# Bond-orientational invariants of bcc Fe: 8 against 14 neighbours

## Problem

Model bcc Fe as an ideal lattice with atoms at rest on their sites and an assumed cubic lattice parameter $a$ = 0.29 nm. Bonds join a central atom to all $N$ atoms within a cutoff radius $r_c$. For their unit vectors $\mathbf n_i$ and orthonormal spherical harmonics with the Condon–Shortley phase, define

$$q_{lm}=\frac1N\sum_{i=1}^N Y_{lm}(\mathbf n_i),\qquad Q_l^2=\frac{4\pi}{2l+1}\sum_m|q_{lm}|^2,$$

$$W_l=\sum_{m_1m_2m_3}\begin{pmatrix}l&l&l\\m_1&m_2&m_3\end{pmatrix}q_{lm_1}q_{lm_2}q_{lm_3},\qquad \hat W_l=\frac{W_l}{\left(\sum_m|q_{lm}|^2\right)^{3/2}}.$$

The bracket is a Wigner 3j symbol, $Q_l\ge0$, and $\hat W_l$ is defined for $Q_l\ne0$.

1. Show that $Q_l$ and $W_l$ are rotation invariant.
2. Find $Q_4$, $Q_6$, $\hat W_4$ and $\hat W_6$ for $r_c$ = 0.27 nm and $r_c$ = 0.35 nm.
3. Give each second-shell bond a weight $w$ relative to a first-shell bond. At which $w$ does $Q_4$ vanish?
4. Compare with $N$ independent, isotropically distributed bonds.

## Solution

### 1. Rotation invariance

The addition theorem,

$$\sum_m Y_{lm}(\mathbf n_i)Y_{lm}^*(\mathbf n_j)=\frac{2l+1}{4\pi}P_l(\cos\theta_{ij}),$$

with $\cos\theta_{ij}=\mathbf n_i\cdot\mathbf n_j$, gives

$$Q_l^2=\frac1{N^2}\sum_{i,j}P_l(\cos\theta_{ij}).\tag{1}$$

The sum includes $i=j$. Rotations preserve the angles $\theta_{ij}$, so $Q_l$ is invariant.

A rotation of the axes replaces $q_{lm}$ by $\sum_{m'}D^l_{m'm}q_{lm'}$, where $D^l$ is the Wigner rotation matrix. The 3j symbol couples three angular momenta to zero, so

$$\sum_{m_1m_2m_3}\begin{pmatrix}l&l&l\\m_1&m_2&m_3\end{pmatrix}D^l_{m_1'm_1}D^l_{m_2'm_2}D^l_{m_3'm_3}=\begin{pmatrix}l&l&l\\m_1'&m_2'&m_3'\end{pmatrix}.$$

Substituting the rotated $q_{lm}$ into $W_l$ therefore returns $W_l$, and $\hat W_l$ is invariant too. We may choose the coordinate axes along the cube edges.

### 2. The two cutoffs

**Shells.** The first shell has 8 atoms along $\langle111\rangle$ at $\sqrt3\,a/2$ = 0.251 nm. The second has 6 along $\langle100\rangle$ at $a$ = 0.290 nm, and the third lies at $\sqrt2\,a$ = 0.410 nm. The cutoffs thus select $N=8$ and $N=14$. The invariants are dimensionless and independent of $a$ as long as the same shells are selected.

**Number of invariant harmonics.** Each shell is unchanged by the 24 rotations of the cube: the identity, eight by $2\pi/3$, nine by $\pi$ and six by $\pi/2$. Averaging the character $\chi_l(\phi)=\sin[(l+\tfrac12)\phi]/\sin(\phi/2)$ over this group counts the invariant harmonics of degree $l$:

$$\nu_l=\frac{2l+1+8\chi_l(2\pi/3)+9\chi_l(\pi)+6\chi_l(\pi/2)}{24}.$$

This gives $\nu_4=(9+0+9+6)/24=1$ and $\nu_6=(13+8+9-6)/24=1$. For each of these degrees, the $q_{lm}$ of any cubic bond set are a multiple of one fixed vector.

**The fixed vector.** The fourfold axis along $z$ restricts $m$ to $0,\pm4$. The mirror $y\to-y$ makes the components real, so $q_{l,\pm4}=\rho_l\,q_{l0}$ with real $\rho_l$. With polar angles $\theta_i$,

$$q_{l0}=\sqrt{\frac{2l+1}{4\pi}}\;p_l,\qquad p_l=\frac1N\sum_iP_l(\cos\theta_i).$$

For the first shell $p_l=P_l(1/\sqrt3)$, and for the second $p_l=[2+4P_l(0)]/6$. The combined set takes their average with weights 8 and 6:

| Bond set | $p_4$ | $p_6$ |
|---|---|---|
| 8 along $\langle111\rangle$ | $-7/18$ | $2/9$ |
| 6 along $\langle100\rangle$ | $7/12$ | $1/8$ |
| all 14 | $1/36$ | $13/72$ |

The second shell suffices to fix $\rho_l$. Its two polar bonds contribute nothing to $q_{l4}$. Each of its four equatorial bonds has $Y_{l4}=y_l\sqrt{(2l+1)/4\pi}$, with $y_4=\sqrt{70}/16$ and $y_6=-3\sqrt{14}/32$. Hence $\rho_l=2y_l/(3p_l)$, or

$$\rho_4=\sqrt{5/14},\qquad \rho_6=-\sqrt{7/2}.$$

**Second order.** The definition of $Q_l$ becomes $Q_l=\sqrt{1+2\rho_l^2}\,|p_l|$, so

$$Q_4=\sqrt{12/7}\,|p_4|,\qquad Q_6=\sqrt8\,|p_6|.\tag{2}$$

**Third order.** The condition $m_1+m_2+m_3=0$ leaves $(0,0,0)$ and the six permutations of $(4,-4,0)$. For even $l$ these six have equal 3j symbols. Writing $A_l$ for the symbol with $(0,0,0)$ and $B_l$ for that with $(4,-4,0)$,

$$\hat W_l=\operatorname{sgn}(p_l)\,\frac{A_l+6\rho_l^2B_l}{(1+2\rho_l^2)^{3/2}}.\tag{3}$$

The symbols are $A_4$ = 0.13410, $B_4$ = 0.10430, $A_6$ = -0.09306 and $B_6$ = 0.01861. Because there is a single invariant harmonic, symmetry fixes the magnitude of $\hat W_l$, and the bond set supplies the sign.

**Results.** Equations (2) and (3) give for the model lattice:

| $r_c$ (nm) | $N$ | $Q_4$ | $Q_6$ | $\hat W_4$ | $\hat W_6$ |
|---|---|---|---|---|---|
| 0.27 | 8 | 0.5092 | 0.6285 | -0.1593 | 0.01316 |
| 0.35 | 14 | 0.0364 | 0.5107 | 0.1593 | 0.01316 |

**Check.** Counting ordered pairs within and between the shells in equation (1) gives, for $N=14$ and even $l$,

$$14^2Q_l^2=8\,[2+6P_l(1/3)]+6\,[2+4P_l(0)]+96\,P_l(1/\sqrt3).$$

This yields $Q_4$ = 0.0364 and $Q_6$ = 0.5107, in agreement with the table.

### 3. Weighting the second shell

The weighted average, normalised by $8+6w$, keeps cubic symmetry. Equations (2) and (3) therefore hold with

$$p_4(w)=\frac{8(-7/18)+6w(7/12)}{8+6w}=\frac{7(9w-8)}{36(4+3w)}.$$

The shells cancel at $w=8/9$, where $Q_4=0$ and $\hat W_4$ jumps from negative to positive. The 14-neighbour set, $w=1$, lies beyond this zero: its $\hat W_4$ has the opposite sign to that of the 8-neighbour set, and its $Q_4$ is smaller by a factor of 14. For $l=6$ both shells have $p_6>0$, so $\hat W_6$ is the same for all $w\ge0$.

Inserting the weighted averages $p_l(w)$ into equation (2) gives the curves of $Q_4$ and $Q_6$ shown, which pass from the 8-neighbour set at $w=0$ through the 14-neighbour set at $w=1$. Between these two sets $Q_6$ decreases only from 0.629 to 0.511. In contrast, $Q_4$ falls from 0.509 to a cusp at zero at $w=8/9$, where $p_4$ changes sign, and has recovered only to 0.0364 at $w=1$.

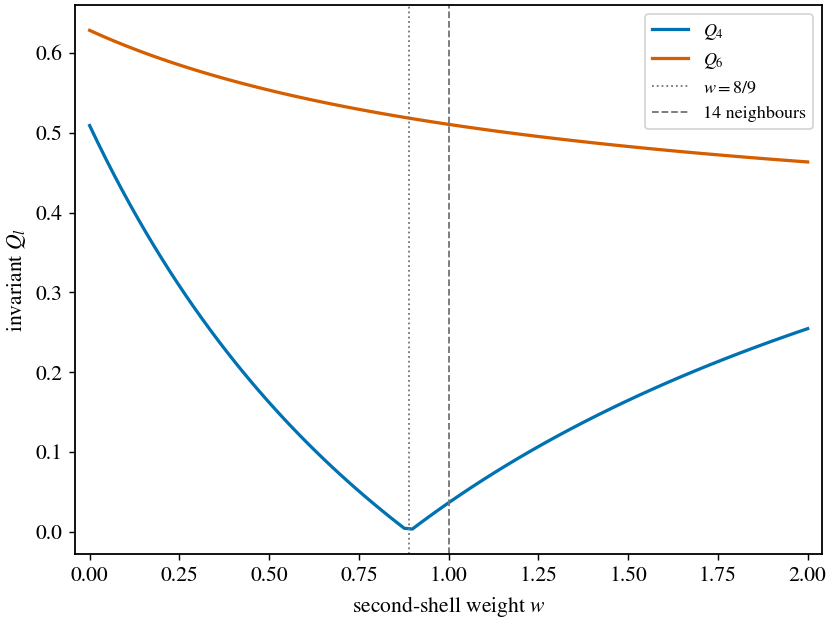

### 4. Random bonds

In equation (1), the $N$ diagonal terms each equal 1. For independent isotropic bonds and $i\ne j$, $\cos\theta_{ij}$ is uniform on $[-1,1]$, so $P_l$ averages to zero for $l\ge1$. Thus

$$\langle Q_l^2\rangle=\frac1N,\qquad Q_l^{\mathrm{rms}}=N^{-1/2}.$$

The root-mean-square value is 0.354 for 8 bonds and 0.267 for 14. The lattice value of $Q_6$ exceeds it in both cases, by factors of 1.78 and 1.91. For $Q_4$ the ratios are 1.44 and 0.136. With 14 neighbours the perfect bcc lattice has a $Q_4$ below the random-bond value, so a small $Q_4$ does not imply disorder.